# Thermal mismatch stress of an oxide cooled from its growth temperature

## Result and conventions

An elastic oxide film is bonded to a much thicker substrate. Both are free of stress at the growth temperature $T_g$, and both are then brought to the temperature $T$. For constant linear expansivities $\alpha_{ox}$ and $\alpha_s$, the in-plane stress in the film is

$$\sigma=\frac{E_{ox}}{1-\nu_{ox}}\,(\alpha_{ox}-\alpha_s)(T_g-T),$$

where $E_{ox}$ and $\nu_{ox}$ are Young's modulus and Poisson's ratio of the oxide. Tensile stress and extension are positive. The derivation treats a substrate of finite thickness that is free to bend, and then takes the thick-substrate limit.

The substrate has thickness $h_s$ and occupies $-h_s/2<z<h_s/2$. The film has thickness $h_f$ and occupies $h_s/2<z<h_s/2+h_f$. The axes $x$ and $y$ lie in the plane. Displacements and strains are measured from the flat, stress-free state at $T_g$.

## Premises

1. Strains and rotations are small, so that linear kinematics applies. The film stays bonded to the substrate.
2. Between $T_g$ and $T$ both layers respond elastically. There is no viscous flow and no further growth. Elastic moduli are those at the final temperature $T$.
3. The temperature is uniform through both layers at the final state.
4. The oxide is elastically isotropic. The substrate is a cubic crystal with a (001) surface. Thermal expansion is isotropic in each layer.
5. In the region considered, away from the edges, strain and stress depend on $z$ alone, the in-plane strain is equal in all directions, and all shear strains vanish.
6. No external load acts. The outer faces are free, and the force and the bending moment per unit width are zero on each vertical section of this region.

## Step 1: the total strain is linear in depth

By premise 5, with the origin of $x$ and $y$ fixed against translation and rotation, the displacements are

$$u_x=x\,\varepsilon(z),\qquad u_y=y\,\varepsilon(z),\qquad u_z=w(x,y,z).$$

The vanishing shear strain in the $xz$ plane requires $\partial u_x/\partial z+\partial w/\partial x=0$, hence

$$\frac{\partial w}{\partial x}=-x\,\varepsilon'(z).$$

Differentiation with respect to $z$ gives

$$\frac{\partial}{\partial x}\left(\frac{\partial w}{\partial z}\right)=-x\,\varepsilon''(z).$$

The bracket is the normal strain $\varepsilon_{zz}$, which depends on $z$ alone. The left side is therefore zero, and $\varepsilon''=0$ within each layer.

At the bonded interface $u_x$ is continuous, so $\varepsilon$ is continuous. The displacement $w$ is continuous there for all $x$, so $\partial w/\partial x$ is continuous, and with it $\varepsilon'$. One straight line thus describes both layers:

$$\varepsilon(z)=\varepsilon_0+\kappa z .$$

The same argument in the $yz$ plane gives $w=-\kappa(x^2+y^2)/2+g(z)$, where $g$ is a function of $z$. A positive $\kappa$ means that the film side is convex.

## Step 2: elastic strain and mismatch strain

The free thermal strain of layer $i$ is

$$e_i=\int_{T_g}^{T}\alpha_i(T')\,dT' .$$

Stress arises from the elastic part of the strain, $\varepsilon-e_i$. With $a=\varepsilon_0-e_s$, the elastic strain in the substrate is $a+\kappa z$. In the film it is

$$\varepsilon_0+\kappa z-e_{ox}=a+\kappa z+\varepsilon_m,$$

where the mismatch strain is

$$\varepsilon_m=e_s-e_{ox}=\int_T^{T_g}\left[\alpha_{ox}(T')-\alpha_s(T')\right]dT' .$$

Exchanging the limits of integration has reversed the order of the two expansivities. For constant expansivities,

$$\varepsilon_m=(\alpha_{ox}-\alpha_s)(T_g-T).$$

## Step 3: the biaxial moduli

Since the shear stresses vanish, vertical equilibrium reads $d\sigma_{zz}/dz=0$ in each layer. The normal stress $\sigma_{zz}$ is continuous at the interface and zero at the free faces, so it is zero throughout. The in-plane stresses are equal, $\sigma_{xx}=\sigma_{yy}=\sigma$.

For the isotropic oxide, Hooke's law gives the in-plane elastic strain

$$\varepsilon-e_{ox}=\frac{\sigma_{xx}-\nu_{ox}\sigma_{yy}-\nu_{ox}\sigma_{zz}}{E_{ox}}=\frac{1-\nu_{ox}}{E_{ox}}\,\sigma .$$

The film therefore obeys $\sigma=M_f(\varepsilon-e_{ox})$ with

$$M_f=\frac{E_{ox}}{1-\nu_{ox}} .$$

For the cubic substrate with its cube axes along $x$, $y$ and $z$, let $q$ be the in-plane elastic strain and $q_z$ the normal elastic strain. The condition $\sigma_{zz}=0$ reads $2C_{12}q+C_{11}q_z=0$, so $q_z=-2C_{12}q/C_{11}$. The in-plane stress is then

$$\sigma=(C_{11}+C_{12})q+C_{12}q_z=M_s q,\qquad M_s=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}} .$$

Because the in-plane strain is equal in all directions, its components keep this form when the in-plane axes are rotated, and $M_s$ applies to each in-plane direction.

## Step 4: balance of force and moment

Let $d=(h_s+h_f)/2$ be the height of the film's mid-plane. The film stress is linear in $z$, so its mean is its value at $z=d$:

$$\bar\sigma=M_f(a+\varepsilon_m+\kappa d).$$

**Force.** The term $\kappa z$ integrates to zero over the substrate, which is centred on $z=0$. Zero net force per width gives

$$M_s h_s a+\bar\sigma h_f=0,\qquad a=-\frac{\bar\sigma h_f}{M_s h_s}.$$

**Moment.** In the film, write $\sigma(z)=\bar\sigma+M_f\kappa(z-d)$. The moment of the film stress about $z=0$ is

$$\int_{h_s/2}^{h_s/2+h_f}\sigma z\,dz=\bar\sigma h_f d+\frac{M_f\kappa h_f^3}{12}.$$

The substrate contributes $M_s\kappa h_s^3/12$. The sum must vanish, so

$$\kappa=-\frac{12\,\bar\sigma h_f d}{M_s h_s^3+M_f h_f^3}.$$

Introduce the ratios $\eta=h_f/h_s$ and $m=M_f/M_s$. With $d=h_s(1+\eta)/2$,

$$a=-\frac{\eta\bar\sigma}{M_s},\qquad
\kappa=-\frac{6\,\bar\sigma\,\eta(1+\eta)}{M_s h_s(1+m\eta^3)} .$$

Inserting both into the expression for $\bar\sigma$ yields

$$\bar\sigma=M_f\varepsilon_m-m\eta\,\bar\sigma-\frac{3m\eta(1+\eta)^2}{1+m\eta^3}\,\bar\sigma .$$

Collecting the terms in $\bar\sigma$ gives the mean film stress for a substrate of finite thickness:

$$\bar\sigma=\frac{M_f\varepsilon_m}{D},\qquad
D=1+m\eta+\frac{3m\eta(1+\eta)^2}{1+m\eta^3}.$$

The second term of $D$ comes from the uniform strain of the substrate, and the third from bending.

## Step 5: the thick-substrate limit

Let $\eta\to0$ at fixed $m$. Expansion of $D$ to first order gives

$$D=1+4m\eta+O(\eta^2),$$

so $D\to1$ and $\bar\sigma\to M_f\varepsilon_m$.

The stress also becomes uniform across the film. Its largest departure from the mean occurs at the two film faces, where $|z-d|=h_f/2$. Relative to the mean, this departure is

$$\frac{M_f|\kappa|h_f}{2|\bar\sigma|}=\frac{3m\eta^2(1+\eta)}{1+m\eta^3}\to0 .$$

The mean stress is therefore the stress at each depth in the film. With constant expansivities,

$$\boxed{\;\sigma=\frac{E_{ox}}{1-\nu_{ox}}\,(\alpha_{ox}-\alpha_s)(T_g-T)\;}$$

In this limit $a$ and $\kappa h_s$ vanish as well. The substrate takes its free thermal strain, and the film is forced to share it.

On cooling, $T_g-T$ is positive. If $\alpha_{ox}<\alpha_s$, the substrate contracts more than the free film would, and the film is compressed: $\sigma<0$. Reversing the order of the expansivities gives tension. The film thickness does not enter $\sigma$, but it sets the film force per unit width, $\sigma h_f$.

## Oxide on both faces

Equal films on the two faces lead to the same limit. Mirror symmetry about $z=0$ gives $\kappa=0$, and the force balance becomes

$$M_s h_s a+2h_f\sigma=0,\qquad \sigma=M_f(a+\varepsilon_m).$$

Eliminating $a=-2\eta\sigma/M_s$ yields

$$\sigma=\frac{M_f\varepsilon_m}{1+2m\eta},$$

which tends to $M_f\varepsilon_m$ as $\eta\to0$.

## Numerical illustration

A dry oxide of thickness 100 nm lies on one face of a (001) silicon wafer and is cooled from 1000 °C to 25 °C. The temperature drop $T_g-T$ is 975 K. The inputs are as follows.

| Quantity | Value | Origin |
|---|---|---|
| $E_{ox}$ | 70 GPa | assumed |
| $\nu_{ox}$ | 0.17 | assumed |
| $\alpha_{ox}$ | 0.5 ppm/K | assumed constant |
| $\alpha_s$ | 2.6 ppm/K | compiled value at 293 K, Kaye and Laby Online (NPL) |
| $C_{11}$ | 165.64 GPa | compiled value, Oses 2018 |
| $C_{12}$ | 63.94 GPa | compiled value, Oses 2018 |
| $h_s$ | 0.5 mm | assumed |

The model holds the compiled silicon expansivity constant over the whole cooling interval and uses the compiled elastic constants at the final temperature. The results below are those of this model.

The mismatch strain is

$$\varepsilon_m=(\alpha_{ox}-\alpha_s)(T_g-T),$$

which equals −0.00205. The biaxial modulus of the oxide is $M_f=$ 84.3 GPa. Their product is the thick-substrate stress:

**$\sigma=$ −173 MPa.**

The negative sign denotes compression. The corresponding film force per unit width, $\sigma h_f$, is −17.3 N/m.

The finite-thickness expression tests the limit for this wafer. The substrate modulus is $M_s=$ 180 GPa, and the thickness ratio is $\eta=$ 2.00 × 10⁻⁴. The magnitude of the mean film stress is lower than the thick-substrate value by the fraction $1-1/D=$ 3.74 × 10⁻⁴. The radius of curvature, $1/\kappa$, is 435 m. It is positive, so the oxidised face is convex.

The thickness ratio $\eta$ is varied in the plot at fixed $m=$ 0.468, and the mean film stress is shown relative to the thick-substrate value $M_f\varepsilon_m$, with $\eta$ referring to each film when both faces are oxidised. Both curves approach the limit at small $\eta$, where this wafer lies. As $\eta$ grows, the stress falls further below the limit for oxide on one face than for equal films on both faces.

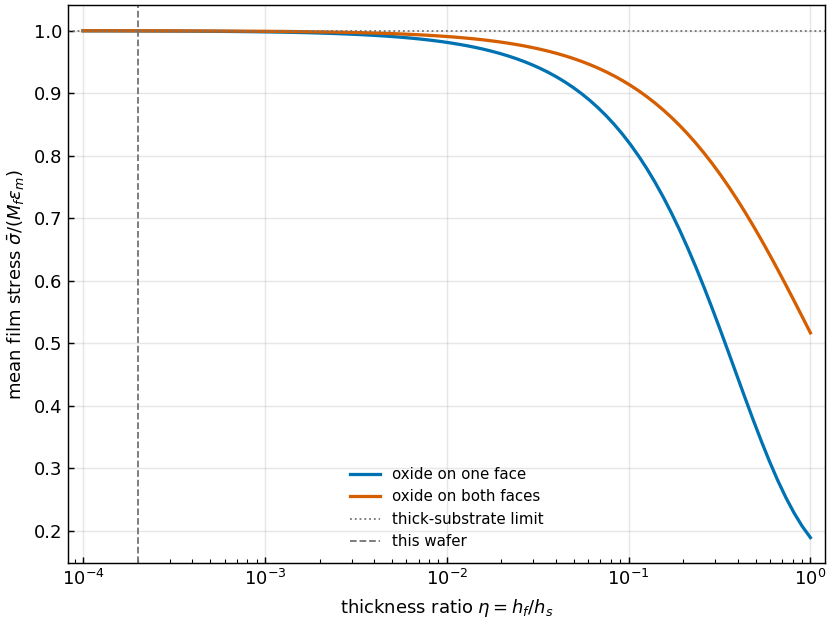

